# Charge-sharing relaxation on a distributed bitline

**Model and conventions.** A bitline has total resistance $R$ and total capacitance $C$, both spread uniformly along it. The position $\xi$ is measured in units of the line length, so $0\le\xi\le1$. At $\xi=0$ a storage capacitor $C_s$ is joined to the line through an access resistance $R_{on}$. At $\xi=1$ the line is open: the sense amplifier there draws no current and adds no capacitance.

All elements are linear and constant, there is no inductance or leakage, and the counter-electrodes of all capacitances stay at fixed potentials. Voltages are measured from the precharge level. Before $t=0$ the line is at $v=0$ and the cell is at $v_s=U$. At $t=0$ the access path starts to conduct, and the switching injects no charge. The results hold under these premises. We write

$$a=\frac{C_s}{C},\qquad r=\frac{R_{on}}{R},\qquad C_{ser}=\frac{C_sC}{C_s+C}=\frac{a\,C}{1+a}.$$

## Problem 1. Equations of motion and final signal

Derive the equations for the line voltage $v(\xi,t)$ and the cell voltage $v_s(t)$. Find the voltage of the stationary state that has the same total charge as the initial state.

**Solution.** A slice $d\xi$ has resistance $R\,d\xi$ and capacitance $C\,d\xi$. Count the current $I$ as positive towards increasing $\xi$. Ohm's law and charge conservation give

$$I=-\frac1R\,\partial_\xi v,\qquad C\,\partial_t v=-\partial_\xi I .$$

The current entering the line is $I(0,t)=[v_s-v(0,t)]/R_{on}$, and it discharges the cell: $C_s\,dv_s/dt=-I(0,t)$. In the scaled time $\theta=t/(RC)$ these relations become

$$\partial_\theta v=\partial_\xi^2v,\qquad \partial_\xi v\big|_{1}=0, \tag{1}$$

$$v_s=v\big|_0-r\,\partial_\xi v\big|_0,\qquad a\,\frac{dv_s}{d\theta}=\partial_\xi v\big|_0 . \tag{2}$$

Integrating (1) over the line gives $\frac{d}{d\theta}\int_0^1v\,d\xi=-\partial_\xi v|_0$. Adding the second of equations (2) shows that the total charge is constant:

$$a\,v_s+\int_0^1 v\,d\xi=aU. \tag{3}$$

In a stationary state the current is uniform along the line, and it is zero because the end is open. Cell and line then share one voltage, which (3) fixes as

$$V_f=\frac{a}{1+a}\,U=\frac{C_s}{C_s+C}\,U. \tag{4}$$

Neither resistance enters the final signal.

## Problem 2. The relaxation rates

Seek modes $v=\varphi(\xi)e^{-\mu\theta}$, $v_s=s\,e^{-\mu\theta}$. Show that $\mu$ is real and non-negative, and find the equation that determines it.

**Solution.** Equations (1) and (2) require

$$\varphi''=-\mu\varphi,\qquad \varphi'(1)=0,\qquad s=\varphi(0)-r\varphi'(0),\qquad -a\mu s=\varphi'(0).$$

For two modes $m$ and $n$, define a scalar product weighted by capacitance, with a star for complex conjugation:

$$\langle m,n\rangle=\int_0^1\varphi_m^*\varphi_n\,d\xi+a\,s_m^*s_n .$$

Multiply by $\mu_n$, use the mode equations and integrate once by parts:

$$\mu_n\langle m,n\rangle=\int_0^1\varphi_m'^{\,*}\varphi_n'\,d\xi+\frac{[s_m-\varphi_m(0)]^*\,[s_n-\varphi_n(0)]}{r}. \tag{5}$$

For $m=n$ the right side is real and non-negative, so $\mu_n$ is too. It vanishes when $\varphi$ is constant and equal to $s$, which is the stationary state of Problem 1, and is positive otherwise. Exchanging $m$ and $n$, conjugating and subtracting gives $(\mu_n-\mu_m)\langle m,n\rangle=0$. Modes with different rates are therefore orthogonal.

For a decaying mode put $\mu=k^2$ with $k>0$. The open end selects

$$\varphi(\xi)=\cos k(1-\xi),\qquad \varphi(0)=\cos k,\qquad \varphi'(0)=k\sin k .$$

The two conditions at the cell give two expressions for its amplitude:

$$s=\cos k-rk\sin k,\qquad s=-\frac{\sin k}{ak}. \tag{6}$$

Equating them yields

$$(1-ark^2)\sin k+ak\cos k=0. \tag{7}$$

The relaxation rates are thus

$$\boxed{\;\frac1{\tau_n}=\frac{k_n^2}{RC},\qquad \tan k_n=-\frac{a\,k_n}{1-a\,r\,k_n^2}\;} \tag{8}$$

where the $k_n$ are the positive roots in ascending order, $n=1,2,\dots$ The form (7) also covers the case in which $\cos k$ and $1-ark^2$ vanish together.

## Problem 3. The slowest rate

(a) Locate the roots $k_n$. (b) Bound the longest time constant $\tau_1$ from both sides. (c) Find its limit for $R\ll R_{on}$.

**Solution.** (a) A positive root of (7) cannot have $\sin k=0$, since the remaining term $ak\cos k$ would not vanish. Division by $a\sin k$ gives

$$G(k)\equiv k\cot k-rk^2+\frac1a=0 .$$

The derivative

$$G'(k)=\frac{\sin k\cos k-k}{\sin^2k}-2rk$$

is negative for $k>0$ wherever it is defined. On $(0,\pi)$ the function falls from $1+1/a$ to $-\infty$. On each later interval between multiples of $\pi$ it falls from $+\infty$ to $-\infty$. Each interval therefore holds one root:

$$(n-1)\pi<k_n<n\pi . \tag{9}$$

It follows that $\tau_1>RC/\pi^2$, while every other mode has $\tau_n<RC/\pi^2$, whatever the values of $a$ and $r$.

(b) Write $G(k_1)=0$ as

$$1+\frac1a=k_1^2\,[\,r+S(k_1)\,],\qquad S(k)=\frac{1-k\cot k}{k^2}=\sum_{j=1}^\infty\frac{2}{j^2\pi^2-k^2},$$

where the series is the partial-fraction expansion of the cotangent. Since $C/(1+1/a)=C_{ser}$, the time constant $\tau_1=RC/k_1^2$ is

$$\tau_1=C_{ser}\,[\,R_{on}+R\,S(k_1)\,]. \tag{10}$$

The sum $\sum_j j^{-2}=\pi^2/6$ gives $S(0)=1/3$. For $0<k<\pi$ each denominator is smaller than $j^2\pi^2$ and at least $j^2\pi^2(1-k^2/\pi^2)$, so

$$\frac13<S(k)<\frac{1}{3\,(1-k^2/\pi^2)} .$$

The left inequality implies $k_1^2<k_0^2$, with

$$k_0^2=\frac{1+1/a}{r+1/3}.$$

If $k_0<\pi$, we may replace $k_1$ by $k_0$ in the right inequality. Then (10) gives

$$\tau_0\equiv C_{ser}\Big(R_{on}+\frac R3\Big)<\tau_1<C_{ser}\Big(R_{on}+\frac{R}{3\,(1-k_0^2/\pi^2)}\Big). \tag{11}$$

(c) Let $r\to\infty$ at fixed $a$. Then $k_0\to0$, and the ratio of either bound to $R_{on}C_{ser}$ tends to 1. The slowest rate becomes

$$\boxed{\;\frac1{\tau_1}\to\frac1{\tau_L}=\frac{C_s+C}{R_{on}\,C_s\,C}\;} \tag{12}$$

This is the rate of a lumped loop in which $R_{on}$ connects $C_s$ and $C$ in series. By (11), the first correction adds $R/3$ to $R_{on}$.

A sufficient condition for (12) is $r\gg1+1/a$, that is, $RC\ll R_{on}C_{ser}$, since this makes both $1/r$ and $k_0^2$ small. The capacitance ratio matters here: if $a\to0$ at fixed $r$, then $\tau_L=RC\,ar/(1+a)$ falls below $RC/\pi^2$, whereas $\tau_1$ stays above that value by (9).

## Problem 4. The waveform

Find $v(\xi,t)$ for the stated initial condition, and bound the combined contribution of the modes $n\ge2$.

**Solution.** Equations (1) and (2) define a regular Sturm–Liouville problem with the eigenvalue in one boundary condition. It is self-adjoint in the scalar product of Problem 2, and by the expansion theorem for such problems its modes, including the stationary one, form a complete set. With the second form of (6), the squared norm of mode $n$ is

$$N_n=\langle n,n\rangle=\frac12+\frac{\sin2k_n}{4k_n}+\frac{\sin^2k_n}{a\,k_n^2}.$$

Initially the line is at zero and the cell is at $U$. The scalar product of this state with mode $n$ is $aUs_n=-U\sin k_n/k_n$, and division by $N_n$ gives the expansion coefficient. The stationary mode, $\varphi=s=1$, has squared norm $1+a$ and coefficient $aU/(1+a)=V_f$. Taking out the factor $V_f$,

$$v(\xi,t)=V_f\Big[1-\sum_{n=1}^\infty A_n\cos\big(k_n(1-\xi)\big)\,e^{-t/\tau_n}\Big],\qquad A_n=\frac{(1+a)\sin k_n}{a\,k_nN_n}. \tag{13}$$

By (9) the signs of the $A_n$ alternate, starting with $A_1>0$.

For $n\ge2$ we have $k_n>\pi$. Hence $|\sin k_n|/k_n<1/\pi$ and $N_n>\frac12-\frac1{4\pi}$, which gives

$$|A_n|<B=\frac{4(1+a)}{a\,(2\pi-1)} .$$

Also $k_n^2>(n-1)^2\pi^2\ge(n-1)\pi^2$. Summing a geometric series, the modes $n\ge2$ together contribute to $v/V_f$ less in magnitude than

$$\varepsilon(t)=\frac{B}{e^{\pi^2t/(RC)}-1}. \tag{14}$$

In the limit of Problem 3(c), $k_1\to0$, so $N_1\to1+1/a$ and $A_1\to1$. At fixed $t/\tau_L>0$ the ratio $t/(RC)$ grows without bound and $\varepsilon\to0$. The whole line then follows $v=V_f(1-e^{-t/\tau_L})$.

## Problem 5. Mean delay along the line

Define the mean delay at position $\xi$ by

$$T(\xi)=\int_0^\infty\Big[1-\frac{v(\xi,t)}{V_f}\Big]dt .$$

Find it without solving (8), and deduce a sum rule for the modes.

**Solution.** The integrand equals 1 at $t=0$ and tends to 0 at late times. Integrating (1) over time therefore gives $T''=-RC$ with $T'(1)=0$, so

$$T(\xi)=T(1)-\tfrac12RC\,(1-\xi)^2 .$$

Define $T_s$ in the same way from $v_s$. The total charge that passes through $R_{on}$ is $CV_f$, so the time integral of $v_s-v(0,t)$ is $R_{on}CV_f$. This means

$$T_s=T(0)-R_{on}C .$$

Equations (3) and (4) give $a\,T_s+\int_0^1T\,d\xi=0$. Substitution leads to

$$a\Big[T(1)-\frac{RC}{2}-R_{on}C\Big]+T(1)-\frac{RC}{6}=0 .$$

Solving for $T(1)$ and using the definition of $\tau_0$ in (11),

$$T(\xi)=\tau_0+\frac{RC}{6}-\frac{RC}{2}(1-\xi)^2 . \tag{15}$$

The average of $T$ over the line is $\tau_0$, and the open end lags the cell end by $RC/2$. Integrating (13) over time at $\xi=1$ gives the sum rule

$$\sum_{n=1}^\infty A_n\tau_n=\tau_0+\frac{RC}{6}. \tag{16}$$

## Problem 6. A short embedded DRAM bitline with a trench capacitor

Consider a model array in which all the following parameters are assumed. The trench is a lumped capacitor of 20 fF. The access path consists of a transistor of constant resistance 12000 Ω in series with 3000 Ω for the trench electrode and its contact. The bitline serves 64 cells, and each cell pitch adds 10 Ω and 0.1 fF to it. The selected cell is at the end opposite the sense amplifier and starts 0.5 V above the precharge level.

(a) Find the final signal and the first four modes. (b) Compare $\tau_1$ with (11) and (12). (c) Find the mean delay at the sense amplifier, and the time after which its input stays within one tenth of $V_f$ from the final value. (d) Decide whether halving $R$ or halving $R_{on}$ shortens $\tau_1$ more.

**Solution.** All the values below belong to this model.

(a) The totals are $R$ = 640 Ω, $C$ = 6.40 fF and $R_{on}$ = 15000 Ω. Hence $a$ = 3.125, $r$ = 23.44, $C_{ser}$ = 4.848 fF and $RC$ = 4.096 ps. Equation (4) gives $V_f$ = 379 mV.

Solving (7) in the intervals (9), and inserting the roots in (8) and (13), gives:

| $n$ | $k_n$ | $\tau_n$ (ps) | $A_n$ |
|---|---|---|---|
| 1 | 0.2356 | 73.77 | 1.009 |
| 2 | 3.155 | 0.411 | −0.0113 |
| 3 | 6.290 | 0.104 | 0.00284 |
| 4 | 9.429 | 0.0461 | −0.00127 |

The slowest time constant is 179 times the next one.

(b) Here $k_0$ = 0.2356, which is below $\pi$, so both bounds in (11) apply. They place $\tau_1$ between 73.762 ps and 73.767 ps, and the root gives 73.765 ps.

The lumped formula (12) gives $\tau_L$ = 72.73 ps. The distributed line is slower than this by 1.43 %, of which the first correction, $R/(3R_{on})$, accounts for 1.42 percentage points.

The time constant $\tau_1$, in units of $RC$, is plotted against $r$ at fixed $a$ = 3.125, together with the lower bound $\tau_0$ of (11) and the lumped value $\tau_L$ of (12). The three curves merge for $r\gg1+1/a$, the regime of the model array at $r$ = 23.44. At small $r$ the line's own resistance takes over, so $\tau_1$ levels off above both $\tau_0$ and $RC/\pi^2$, whereas $\tau_L$ keeps falling in proportion to $r$.

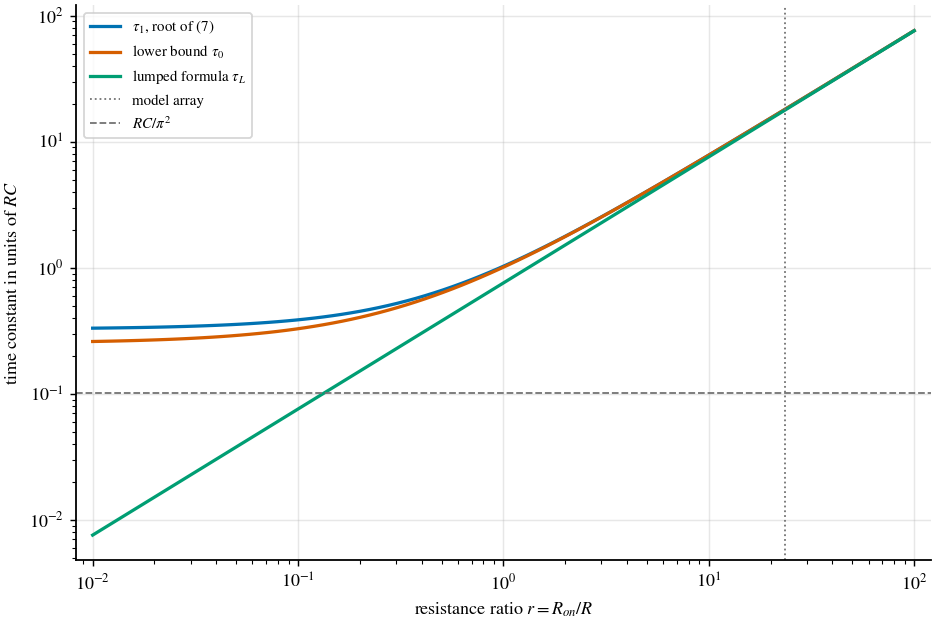

(c) Equation (15) gives $T(1)$ = 74.44 ps at the sense amplifier and $T(0)$ = 72.40 ps at the cell end. The four tabulated modes contribute 74.44 ps to the left side of (16), in agreement with $T(1)$.

At $t=RC$ the bound (14) is $\varepsilon$ = 5.2 × 10⁻⁵, and it decreases thereafter. To within this fraction of $V_f$, the input of the sense amplifier for $t\ge RC$ is

$$v(1,t)=V_f\big(1-A_1e^{-t/\tau_1}\big).$$

Setting the remaining deficit equal to $V_f/10$ gives the settling time

$$t_s=\tau_1\ln(10A_1).$$

Its value is 170.5 ps, which is later than $RC$, as the single-mode form requires. The signal has then reached 341 mV. The lumped waveform would give $\tau_L\ln10$ = 167.5 ps.

(d) Halving $R$ at fixed capacitances doubles $r$ and halves $RC$. Solving (7) again gives $\tau_1$ = 73.25 ps, a reduction of 0.71 %. Halving $R_{on}$ halves $r$ and leaves $RC$ unchanged. It gives $\tau_1$ = 37.41 ps, a reduction of 49.3 %.

Halving the access resistance is thus the more effective change. On this short bitline the transistor and the trench electrode set the pace of charge sharing, and the slowest rate lies 1.4 % below $(C_s+C)/(R_{on}C_sC)$.